Appendix A. Dead-time laws for counting detectors

A.1 Conventions and results

A channeltron counts photoelectrons of the Hf 4f line from a hafnium oxide gate film at fixed photon flux and fixed analyser energy. The electrons that would each give a count in a detector without dead time are called arrivals. For a continuous source they form a Poisson process of constant rate n. N is the number of counts recorded in a time T, angle brackets denote the mean over repeated measurements, and the recorded rate m is the limit of ⟨N⟩/T for long T. The detector is live at the start.

Two models of the dead time τ are used. In the non-paralysable model each recorded count blocks the detector for a time τ, and arrivals during that time have no effect. In the paralysable model every arrival, recorded or not, blocks the detector for a time τ from its own instant, so an arrival is recorded if no other arrival fell within the preceding τ.

The results are:

(R1) Non-paralysable: m = n/(1 + nτ).

(R2) Non-paralysable, long T: Var N/⟨N⟩ → (1 − mτ)².

(R3) Paralysable: m = n exp(−nτ), with the maximum 1/(eτ) at n = 1/τ.

(R4) Pulsed source, either model: m = f [1 − exp(−μ)].

In R4, f is the repetition frequency and μ the mean number of arrivals per pulse. Each pulse has a length w < τ, and the period satisfies 1/f > τ + w. The number of arrivals in a pulse is Poisson distributed.

A.2 Values for one recorded rate

Let the recorded rate be m = 10⁶ s⁻¹ and let the dead time have the assumed value τ = 100 ns. The numbers below belong to this model detector.

Non-paralysable model. Solving R1 for the arrival rate gives n = m/(1 − mτ) = 1.11 × 10⁶ s⁻¹. By R2 the variance-to-mean ratio of the recorded counts is 0.810, below the Poisson value 1.

The uncertainty of the corrected rate follows by first-order error propagation with τ known. The standard deviation of the measured m is (1 − mτ)√(m/T), and dn/dm = 1/(1 − mτ)². The product is √(m/T)/(1 − mτ), and division by n = m/(1 − mτ) leaves the relative uncertainty 1/√(mT). For T = 1 s this is 0.10 %.

Paralysable model. The largest recorded rate is 1/(eτ) = 3.68 × 10⁶ s⁻¹. The given m lies below it, so R3 has two solutions, n = 1.12 × 10⁶ s⁻¹ and n = 3.58 × 10⁷ s⁻¹. The recorded rate by itself does not decide between them.

The paralysable curve rises to a maximum and falls again, crossing the given m twice, whereas the non-paralysable curve keeps rising and crosses it once. Both show the recorded rate against the arrival rate n for a continuous source and τ = 100 ns, and the horizontal line marks m = 10⁶ s⁻¹.

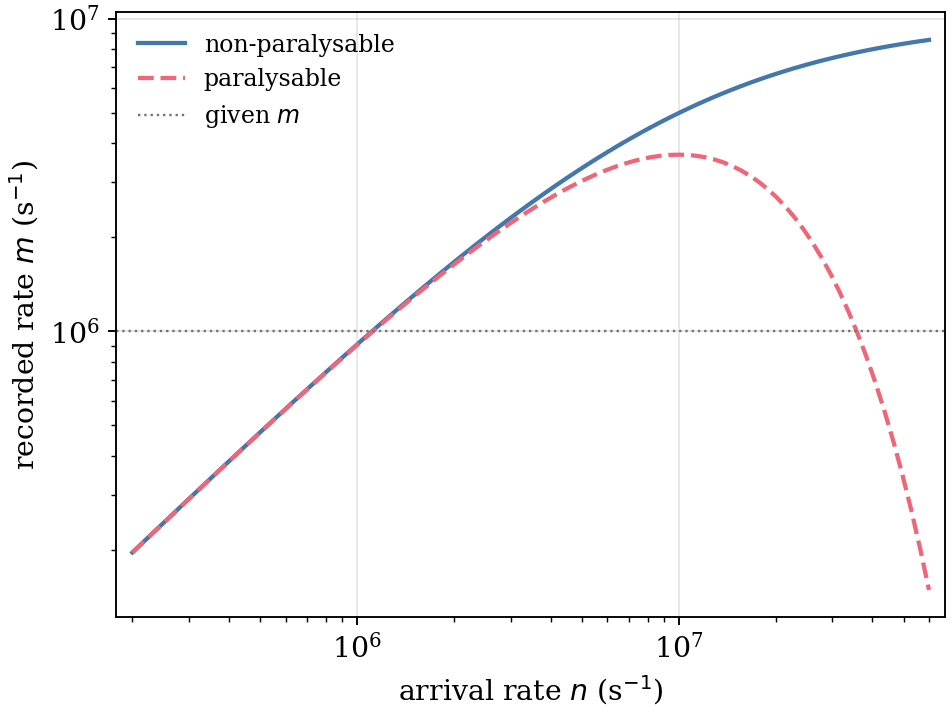

Pulsed source. With f = 5 × 10⁶ s⁻¹ and w = 1 ns both timing conditions of R4 are met. Then μ = −ln(1 − m/f) = 0.223, and the mean arrival rate is fμ = 1.12 × 10⁶ s⁻¹. The dead time enters through the timing conditions and not through the value of the correction.

A.3 First derivation: intervals and Laplace transforms

This route follows the sequence of intervals between counts. The transform variable is s, and the transform of a function u(t) is ∫₀^∞ u(t) exp(−st) dt.

Non-paralysable detector. The Poisson process has no memory, so the wait from any live instant to the next arrival has the density n exp(−nt). The first count therefore has a waiting-time density with transform n/(n + s). Each later interval is τ plus such a wait, and its density has the transform

φ(s) = n exp(−sτ)/(n + s).

Let h(t) dt be the probability of a recorded count in dt at time t, and g(t) dt the same probability given a recorded count at time zero. Summing over the number of intermediate counts gives geometric series, which converge for Re s > 0:

H(s) = [n/(n + s)] (1 + φ + φ² + …) = n/D(s),
G(s) = φ + φ² + … = n exp(−sτ)/D(s),
D(s) = n + s − n exp(−sτ).

The first two factorial moments of N are

⟨N⟩ = ∫₀ᵀ h(t) dt,
⟨N(N − 1)⟩ = 2 ∫∫ h(t) g(t′ − t) dt dt′ over 0 < t < t′ < T.

As functions of T they have the transforms H/s and 2HG/s.

Their behaviour at long T is set by the pole at s = 0, for the following reason. For Re s ≥ 0 and s ≠ 0, |n + s| > n ≥ |n exp(−sτ)|, so D has no other zero there. In a strip of finite width to the left of the imaginary axis, a zero requires |n + s| = n exp(−τ Re s), which is bounded. The strip thus holds finitely many zeros, and some δ > 0 exists such that none lies in −δ ≤ Re s < 0. Both transforms fall at least as fast as 1/|s|² at large |Im s|, so the inversion contour can be moved to Re s = −δ. What remains besides the residue at s = 0 decays as exp(−δT).

Near s = 0,

D(s) = (1 + nτ)s − nτ²s²/2 + …

With m₁ = n/(1 + nτ) and b = m₁τ²/2 this reads D = (n/m₁) s (1 − bs + …). Hence

H = (m₁/s)(1 + bs + …),
G = (m₁/s)[1 + (b − τ)s + …].

Inverting term by term gives

⟨N⟩ = m₁T + m₁b + …,
⟨N(N − 1)⟩ = m₁²T² + 2m₁²(2b − τ)T + …,

where the dots in the first line decay exponentially and those in the second stay bounded. The first line shows that the recorded rate is m = m₁, which is R1.

The variance is ⟨N(N − 1)⟩ + ⟨N⟩ − ⟨N⟩². The terms in T² cancel, and the terms linear in T are

Var N = mT [1 + 2m(2b − τ) − 2mb] + …
= mT [1 + 2m(b − τ)] + …
= mT [1 − 2mτ + m²τ²] + …

The bracket is (1 − mτ)². Division by ⟨N⟩ and the limit of long T give R2.

Paralysable detector. The gaps between successive arrivals are independent, with density n exp(−nt). An arrival is recorded if the gap before it exceeds τ. The interval between two recorded counts thus consists of any number of gaps shorter than τ followed by one gap longer than τ. The two kinds of gap contribute

A(s) = ∫_τ^∞ n exp[−(n + s)t] dt = n exp[−(n + s)τ]/(n + s),
B(s) = ∫₀^τ n exp[−(n + s)t] dt = n{1 − exp[−(n + s)τ]}/(n + s).

The interval density has the transform

ψ(s) = A(1 + B + B² + …) = A/(1 − B) = n exp[−(n + s)τ]/{s + n exp[−(n + s)τ]}.

The mean interval is −ψ′(0) = exp(nτ)/n. The intervals are independent, so by the law of large numbers the recorded rate is the reciprocal of their mean, m = n exp(−nτ). The derivative dm/dn = (1 − nτ) exp(−nτ) is positive below n = 1/τ and negative above. The maximum is therefore at n = 1/τ and has the value 1/(eτ), which is R3. Since m starts from zero and returns to zero at large n, each positive value below the maximum occurs at two arrival rates.

Pulsed source. The first arrival in a pulse finds the detector live and is recorded. Every later arrival in the same pulse follows an earlier one by less than w < τ. It is lost in the non-paralysable model because the first count still blocks the detector, and in the paralysable model because another arrival precedes it by less than τ. In both models the detector is live again no later than τ + w after the start of the pulse, hence before the next pulse. A pulse gives one count if it contains at least one arrival, and none otherwise. The Poisson probability of no arrival is exp(−μ), so the mean count per pulse is 1 − exp(−μ). Multiplication by f gives R4.

A.4 Second derivation: live time and conditional rate

This route follows the live time of the detector. Let ℓ(t) be 1 when the detector is live and 0 when it is dead. Given everything that happened before t, the probability of a recorded count in dt is nℓ(t) dt. The live time is L = ∫₀ᵀ ℓ(t) dt. Define

M = N − nL.

Given the past, the increment dM = dN − nℓ dt has mean zero, so ⟨M⟩ = 0 and ⟨N⟩ = n⟨L⟩. For the square, d⟨M²⟩ = 2⟨M dM⟩ + ⟨(dM)²⟩. The first term vanishes, and to first order in dt the second equals ⟨dN⟩, because dN is 0 or 1. Integration gives

Var M = ⟨N⟩.

Non-paralysable detector. Each count removes a time τ, except that the dead time of the last count may extend beyond T by some r with 0 ≤ r ≤ τ. Hence L = T − Nτ + r. Insertion into the definition of M gives

(1 + nτ)N = nT + M + nr.

Take the mean and divide by T. The term with r vanishes for long T because r is bounded, and (1 + nτ)m = n remains. This is R1.

Now take the variance:

(1 + nτ)² Var N = Var M + 2n Cov(M, r) + n² Var r.

Since r lies between 0 and τ, Var r ≤ τ²/4. By the Cauchy–Schwarz inequality |Cov(M, r)| ≤ (τ/2)√(Var M), which grows no faster than √T. After division by T both terms vanish for long T, while Var M/T = ⟨N⟩/T tends to m. Therefore

Var N/⟨N⟩ → 1/(1 + nτ)².

From R1, 1 − mτ = 1/(1 + nτ), and R2 follows.

Paralysable detector. At any time t > τ the detector is live if the preceding interval of length τ holds no arrival. Let q(u) be the probability that an interval of length u is empty. Then dq/du = −nq with q(0) = 1, so q(τ) = exp(−nτ). This is the mean of ℓ, and ⟨N⟩ = n⟨L⟩ gives m = n exp(−nτ). For the maximum put x = nτ. The inequality exp(x − 1) ≥ x, with equality at x = 1, is equivalent to x exp(−x) ≤ 1/e. Hence m ≤ 1/(eτ), with equality at n = 1/τ, which is R3.

Pulsed source. Let λ(t) be the arrival rate within a pulse, with ∫₀ʷ λ dt = μ. The detector is live when the pulse begins, and after its first count it stays dead until the pulse has ended. The probability p(t) that it is still live obeys dp/dt = −λp with p(0) = 1, so p(w) = exp(−μ). The mean count per pulse is

∫₀ʷ λp dt = p(0) − p(w) = 1 − exp(−μ).

The detector recovers before the next pulse, so multiplication by f gives R4.

A.5 What each route assumes

Both routes assume a fixed τ, a detector that records every arrival while live, and one of the two blocking rules of A.1. For R1 to R3 both take Poisson arrivals of constant n. R2 is a limit of long T. For R4 both require w < τ, 1/f > τ + w and the same μ in every pulse.

The first route further uses:
– independent intervals with a known density, from which the transforms are built;
– the position of the zeros of D(s), which justifies keeping the pole at s = 0;
– for R4, the Poisson probability of an empty pulse, without reference to the pulse shape.

The second route further uses:
– a conditional count rate equal to n whenever the detector is live, whatever happened before;
– a bounded overrun r, which removes the end effects from R1 and R2;
– for R4, an arrival rate λ(t) that does not depend on earlier arrivals and whose integral over the pulse is μ.